# Appendix: Dynamic deformation of a resonant scanning mirror

**Conventions.** A uniform rectangular plate has thickness $t$, density $\rho$ and width $2a$ across its rotation axis. The axis is the line $x=0$, and $y$ runs along it from the plate's centre. The drive acts along the whole axis, holds it at zero height and imposes there the slope $\theta\cos\omega t'$, where $t'$ is time. The out-of-plane displacement is

$$Z(x,t')=[\theta x+w(x)]\cos\omega t',$$

so $w$ is the elastic deflection at the turning point $\cos\omega t'=1$.

The premises are small slopes, linear elasticity and Euler–Bernoulli beam theory. Shear deformation, rotary inertia, damping, gas pressure and lateral curvature are left out of the model. The bending stiffness per unit length along $y$ is $Et^3/12$, where $E$ is Young's modulus along $x$.

## Problem 1. The deflection under the inertial load

Find $w(x)$ in the quasistatic approximation, in which the inertial load is that of the rigid rotation $\theta x$.

**Solution.** The equation of motion per unit area is

$$\rho t\,\frac{\partial^2 Z}{\partial t'^2}+\frac{Et^3}{12}\frac{\partial^4 Z}{\partial x^4}=0 .$$

Inserting $Z$ gives $\frac{Et^3}{12}w''''=\rho t\omega^2(\theta x+w)$. The quasistatic approximation drops $w$ on the right:

$$w''''=Kx,\qquad K=\frac{12\rho\omega^2\theta}{Et^2}.$$

For $0\le x\le a$ the axis requires $w(0)=w'(0)=0$. The free edge carries neither moment nor shear force, so $w''(a)=w'''(a)=0$. Two integrations from the free edge give

$$w'''=\frac K2(x^2-a^2),\qquad w''=K\left(\frac{x^3}{6}-\frac{a^2x}{2}+\frac{a^3}{3}\right).$$

Two more integrations from the axis give

$$w(x)=\frac{K}{120}\left(x^5-10a^2x^3+20a^3x^2\right),\qquad 0\le x\le a.$$

The load is odd in $x$, and the conditions at the two edges are alike. The other half therefore follows from $w(-x)=-w(x)$. The curvature jumps at $x=0$, where the drive applies its torque.

With $u=x/a$ the result reads

$$w=\frac{Ka^5}{120}\,g(u),\qquad g(u)=u^5-10u^3+20u^2,\qquad 0\le u\le1.$$

## Problem 2. Removing the tilt

Find the plane that best fits the deformed surface at the turning point, with equal weight for equal areas.

**Solution.** Let the plane be $c_0+(\theta+c_1)x+c_2y$. The term $\theta x$ cancels the rigid rotation, so the remaining task is to minimise

$$\iint(w-c_0-c_1x-c_2y)^2\,dx\,dy .$$

The integrals of $x$, $y$ and $xy$ over the centred rectangle vanish, which decouples the three normal equations. Since $w$ is odd in $x$ and independent of $y$, they give $c_0=c_2=0$. The third coefficient is

$$c_1=\frac{\int_0^a xw\,dx}{\int_0^a x^2\,dx}.$$

In scaled form,

$$3\int_0^1u\,g\,du=3\left(\frac17-2+5\right)=\frac{66}{7},$$

and therefore

$$c_1=\frac{Ka^4}{120}\,\frac{66}{7}=\frac{11}{140}Ka^4=\frac{33}{35}\,\frac{\rho\omega^2\theta a^4}{Et^2}.$$

The coefficient is positive: the best-fit plane tilts further than the axis does. Subtracting the imposed slope $\theta$ alone would leave the tilt $c_1$ in the surface error.

## Problem 3. The rms surface error

Calculate the rms distance $\sigma$, measured along the normal to the undeflected plate, between the surface and its best-fit plane at the turning point.

**Solution.** The residual is odd in $x$, so its mean square over the plate equals that over $0\le u\le1$. The least-squares condition gives

$$\int_0^1\left(g-\frac{66}{7}u\right)^2du=\int_0^1g^2\,du-\frac13\left(\frac{66}{7}\right)^2 .$$

Expanding the square of $g$ and integrating term by term yields

$$\int_0^1g^2\,du=\frac1{11}-\frac{20}{9}+5+\frac{100}{7}-\frac{200}{3}+80 .$$

The difference is

$$\int_0^1\left(g-\frac{66}{7}u\right)^2du=\frac{4\cdot17\cdot61}{49\cdot99}.$$

Its square root is multiplied by $Ka^5/120=\rho\omega^2\theta a^5/(10Et^2)$:

$$\boxed{\;\sigma=C\,\frac{\rho\omega^2\theta a^5}{Et^2},\qquad C=\frac1{105}\sqrt{\frac{17\cdot61}{11}}\;}$$

The coefficient is $C=$ 0.0925. Here $a$ is half the width, $\theta$ is the mechanical amplitude in radians at the axis, and $\sigma$ is a surface height at the turning point. In the quasistatic approximation the error follows $\cos\omega t'$, so its rms over a full period as well as over the surface is $\sigma/\sqrt2$.

## Problem 4. Young's modulus of the silicon beam

The mirror lies in a (001) plane, with $x$ along [110]. Express $E$ by the cubic elastic constants and evaluate it.

**Solution.** Beam theory takes a uniaxial stress $s$ along $x$. In the cubic axes its components are $s_{11}=s_{22}=s_{12}=s/2$, and $s_{33}=0$. By symmetry $\varepsilon_{11}=\varepsilon_{22}=e$. Hooke's law then reads

$$\frac s2=(C_{11}+C_{12})e+C_{12}\varepsilon_{33},\qquad 0=2C_{12}e+C_{11}\varepsilon_{33}.$$

Eliminating $\varepsilon_{33}$ gives

$$e=\frac{s\,C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

The tensor shear strain is $\varepsilon_{12}=s/(4C_{44})$. The strain along [110] is $(\varepsilon_{11}+\varepsilon_{22})/2+\varepsilon_{12}=e+\varepsilon_{12}$, so

$$\frac1E=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}}.$$

The compiled values (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $E=$ 169.0 GPa.

## Problem 5. Keeping the elastic displacement in the load

Solve the beam equation without the quasistatic approximation, so that its effect on $\sigma$ can be calculated.

**Solution.** Write $\theta x+w=\theta a f(u)$ and

$$\beta^4=\frac{12\rho\omega^2a^4}{Et^2}.$$

The full equation becomes $f''''=\beta^4f$, with $f(0)=0$, $f'(0)=1$ and $f''(1)=f'''(1)=0$. The conditions at the axis are met by

$$f=A(\cosh\beta u-\cos\beta u)+B(\sinh\beta u-\sin\beta u)+\frac{\sin\beta u}{\beta}.$$

The two conditions at the free edge give

$$A(\cosh\beta+\cos\beta)+B(\sinh\beta+\sin\beta)=\frac{\sin\beta}{\beta},$$

$$A(\sinh\beta-\sin\beta)+B(\cosh\beta+\cos\beta)=\frac{\cos\beta}{\beta}.$$

The determinant of this system is $2(1+\cosh\beta\cos\beta)$. Where it is nonzero,

$$A=\frac{\cosh\beta\sin\beta-\sinh\beta\cos\beta}{2\beta(1+\cosh\beta\cos\beta)},$$

$$B=\frac{1+\cosh\beta\cos\beta-\sinh\beta\sin\beta}{2\beta(1+\cosh\beta\cos\beta)}.$$

Tilt removal proceeds as in Problem 2. With $m=3\int_0^1uf\,du$, the rms error is

$$\sigma_{\rm dyn}=\theta a\left[\int_0^1(f-mu)^2\,du\right]^{1/2}.$$

The quasistatic counterpart of $f$ is $u+\beta^4g(u)/120$.

## Problem 6. A silicon mirror at its scan frequency

A silicon mirror is 1 mm wide and 50 µm thick. It scans at 20 kHz with a mechanical amplitude of 0.1 rad at the axis. Its orientation is that of Problem 4, and its density is an assumed 2300 kg/m³. Find the rms surface error, the effect of the quasistatic approximation, and the thickness that would reduce the error to 10 nm.

**Solution.** The half-width is $a=$ 0.500 mm, and the angular frequency is $\omega=2\pi f=$ 1.26 × 10⁵ s⁻¹. The boxed formula gives

$\sigma=$ 24.8 nm.

The best-fit plane tilts further than the axis by the fraction $c_1/\theta=$ 0.507 %.

For the same data $\beta=$ 0.504, and the solution of Problem 5 gives $\sigma_{\rm dyn}=$ 24.98 nm, against 24.85 nm from the quasistatic formula. Keeping the elastic displacement in the load raises the error by 0.54 %.

At fixed width, frequency, amplitude and material, $\sigma\propto t^{-2}$. For a target error $\sigma_0$ the required thickness is therefore

$$t_0=t\sqrt{\sigma/\sigma_0},$$

which is 78.8 µm for the stated target. These figures belong to the beam model with the assumed density.

The quasistatic error $\sigma$ is compared with $\sigma_{\rm dyn}$ from the full beam equation as the thickness varies, for the same silicon, a width of 1 mm, a frequency of 20 kHz and an amplitude of 0.1 rad. The two curves nearly coincide at 50 µm and at $t_0$, where they meet the target. They separate as the plate gets thinner, and there the quasistatic formula underestimates the error.

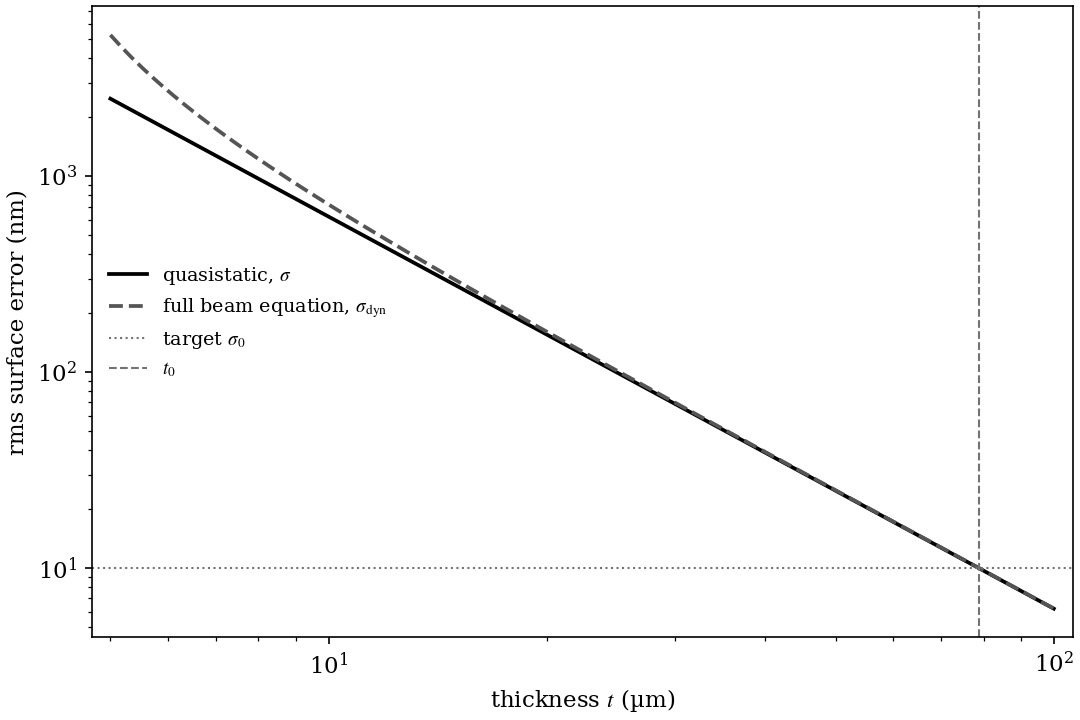

